Langmuir saturation of the modification half-cycle: O₂ plasma on MoS₂

An atomic layer etch cycle has two steps. In the modification half-cycle, an O₂ plasma oxidises the top layer of MoS₂ for a time t. In the removal half-cycle, the oxidised material is taken away. The etch per cycle, EPC, is the mean thickness lost in one cycle. Under the premises below, a single site with two states gives the whole curve EPC(t).

1. Premises

(a) The surface consists of equivalent sites with density Ns per unit area. Each site is one MoS₂ formula unit at the top of a column of such units, spaced by the layer thickness d. A site is either unmodified or modified (oxidised), and all sites are unmodified at t = 0.

(b) The reactive species of the model is the O atom. Atoms arrive independently and uniformly, with a constant flux F per unit area and time.

(c) An atom that strikes an unmodified site converts it with probability s0, whatever the state of the neighbours. The initial sticking probability s0 thus counts conversions per incident atom on a fresh surface. An atom that strikes a modified site does nothing.

(d) Conversion is irreversible, and a modified site shields the unit beneath it for the rest of the half-cycle.

(e) The removal step takes away every modified unit and no unmodified unit. Each unit it uncovers becomes an unmodified site with the same s0.

We write θ for the mean modified fraction and u = 1 − θ for the mean unmodified fraction.

2. The smallest model: one site

One site has area 1/Ns. By (b), the number m of atoms that strike it in a time t is Poisson distributed with mean μ = Ft/Ns. By (c), the site survives m hits with probability (1 − s0)^m. Summing over m from 0 to ∞,

u = Σ exp(−μ) (μ^m/m!) (1 − s0)^m = exp(−μ) exp[μ(1 − s0)] = exp(−s0 μ).

Define the conversion rate k and the reduced exposure x by

k = s0 F/Ns,  x = kt.

Then

θ = 1 − exp(−x).  (1)

In the removal step the column loses a thickness d with probability θ, and nothing otherwise. By (e), the next cycle again starts from an unmodified site, so every cycle has the same mean loss:

EPC = d θ = d [1 − exp(−x)].  (2)

3. Two sites

Two sites let us follow how modified sites reduce the uptake of a patch. Let P0, P1 and P2 be the probabilities that zero, one or two sites are modified. The first conversion can occur on either site and has rate 2k. The second has one site left and has rate k:

dP0/dx = −2 P0,
dP1/dx = 2 P0 − P1,
dP2/dx = P1.

Start from P0 = 1. The first equation gives P0 = exp(−2x). The second then reads d[exp(x) P1]/dx = 2 exp(−x), and P2 follows because the probabilities sum to one:

P0 = exp(−2x),
P1 = 2 exp(−x) [1 − exp(−x)],
P2 = [1 − exp(−x)]².  (3)

The mean modified fraction is

θ = P1/2 + P2 = [1 − exp(−x)] [exp(−x) + 1 − exp(−x)] = 1 − exp(−x).

The probabilities contain two decay rates, k and 2k, but the terms with rate 2k cancel in the mean. Two sites therefore reproduce (1).

4. The general statement

In a patch of N sites with n modified, the next conversion has rate k(N − n). The probability P(n), with P(−1) = 0, obeys

dP(n)/dt = k(N − n + 1) P(n − 1) − k(N − n) P(n).

Multiply by n, sum over n, and shift the index in the first term. The mean ⟨n⟩ then obeys

d⟨n⟩/dt = k Σ [(n + 1) − n] (N − n) P(n) = k(N − ⟨n⟩).

With θ = ⟨n⟩/N, the patch size drops out and leaves the first-order Langmuir uptake law:

Ns dθ/dt = s0 F (1 − θ).  (4)

Integrating from θ = 0 and applying complete removal gives the saturation curve

EPC(t) = EPC_sat [1 − exp(−s0 F t/Ns)],  EPC_sat = d.  (5)

This is identical to the one-site result (2) for every N. The equation for the mean closes because the total conversion rate is linear in n.

To leave a fraction ε unmodified, with 0 < ε < 1, set exp(−s0 F t/Ns) = ε. The required exposure is

F t = (Ns/s0) ln(1/ε).  (6)

Each further factor of ten in ε costs the same added exposure, (Ns/s0) ln 10. Flux and time enter (5) through their product, so doubling F halves the time needed for a given ε.

5. Numbers for MoS₂

The compiled lattice constants of 2H MoS₂ are a = 3.16 Å and c = 12.294 Å (listed by arXiv:1605.07067). The hexagonal 2H cell has basal area (√3/2)a² and holds two layers, each with one formula unit. Hence

Ns = 2/(√3 a²) = 1.16 × 10¹⁵ cm⁻²,
EPC_sat = d = c/2 = 6.147 Å.

For the plasma we take an assumed flux F = 1.0 × 10¹⁶ cm⁻² s⁻¹ and an assumed sticking probability s0 = 0.05. The times and exposures below belong to this model and are not measured properties of MoS₂. The characteristic exposure is Ns/s0 = 2.31 × 10¹⁶ cm⁻², and the time constant is 1/k = 2.31 s.

The table compares the two-site value d(P1/2 + P2), computed from (3), with the general curve (5).

t (s)   P0   P1   P2   two-site EPC (Å)   general EPC (Å)
1   0.4211   0.4556   0.1232   2.16   2.16
2   0.1774   0.4876   0.3351   3.56   3.56
5   0.0132   0.2037   0.7830   5.44   5.44
10   0.0002   0.0261   0.9737   6.07   6.07

Equation (6) gives the exposure and plasma time for a chosen unmodified fraction, and the etch per cycle is then (1 − ε)d:

ε = 0.1:  Ft = 5.33 × 10¹⁶ cm⁻²,  t = 5.33 s,  EPC = 5.532 Å
ε = 0.01:  Ft = 1.07 × 10¹⁷ cm⁻²,  t = 10.7 s,  EPC = 6.086 Å
ε = 0.001:  Ft = 1.60 × 10¹⁷ cm⁻²,  t = 16.0 s,  EPC = 6.141 Å

Each factor of ten adds 5.33 s.

An EPC below d is an average over columns that lose one layer and columns that lose none. After j cycles, the number of layers lost by a column is binomial, with j trials and success probability 1 − ε. The depth therefore has mean j(1 − ε)d and standard deviation d√[jε(1 − ε)]. For j = 10 and ε = 0.01, these are 60.9 Å and 1.93 Å.

6. Why the sites must be independent

The two-site model also shows the role of premise (c). Let a modified site change the conversion rate of its neighbour from k to gk, with g > 0. The equation for P0 is unchanged, while

dP1/dx = 2 P0 − g P1,  dP2/dx = g P1.

The unmodified fraction u = P0 + P1/2 now obeys

du/dx = −u − (g − 1) P1/2.

Since P1 > 0 for x > 0, this reduces to the first-order law (4) if and only if g = 1. For g ≠ 2 the solution is

P1 = 2 [exp(−gx) − exp(−2x)]/(2 − g),
u = [exp(−gx) + (1 − g) exp(−2x)]/(2 − g).

At x = 0 we have P1 = 0, so the initial slope is du/dx = −1 for every g.

Take an assumed g = 4. With y = exp(−2x), the unmodified fraction is u = (3y − y²)/2. The root of u = ε that lies between 0 and 1 is y = [3 − √(9 − 8ε)]/2, and x = −(1/2) ln y. Reaching ε = 0.01 then takes 5.79 s, shorter than the 10.7 s for independent sites, although both curves start with the same slope. The initial slope thus fixes s0 F/Ns, and turning it into a saturation exposure through (6) rests on the premise that each site converts independently of its neighbours.

The unmodified fraction u of the two-site model is plotted on a logarithmic axis against plasma time for g = 1, g = 4 and g = 1/2, all with 1/k = 2.31 s. Independent sites give the straight line of the Langmuir law, which falls by a factor of ten every 5.33 s, while the other two curves start with the same slope and then bend away from it. The level ε = 0.01 is reached after 5.79 s for g = 4 and after 10.7 s for g = 1, and the curve for g = 1/2 stays above it throughout the range shown.

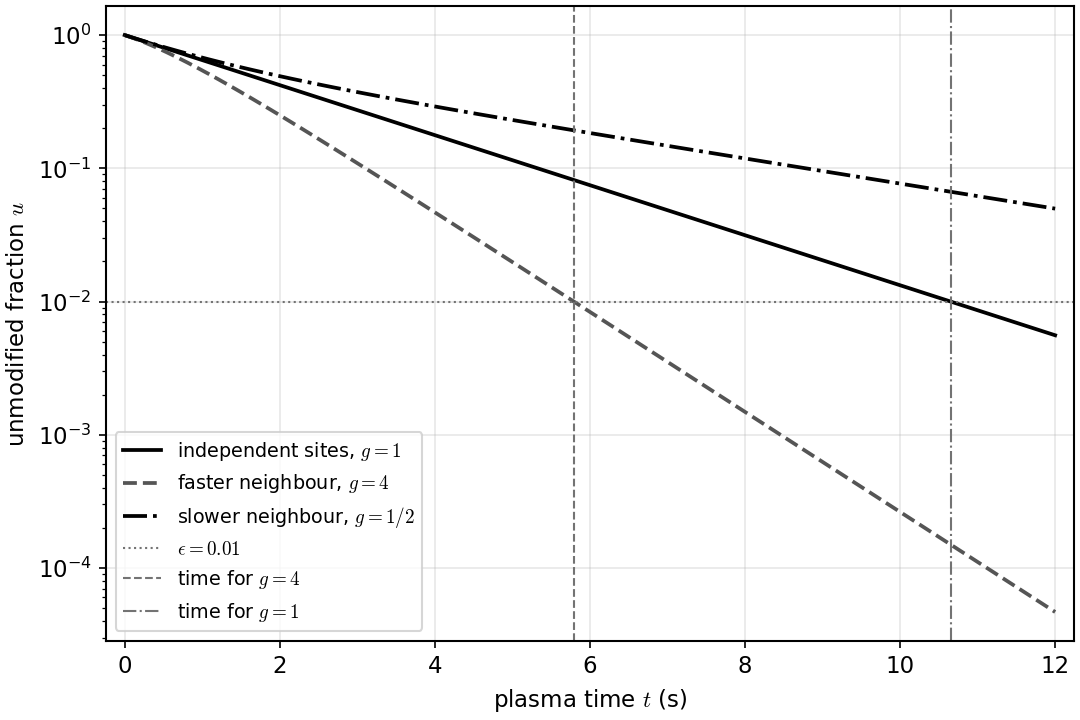

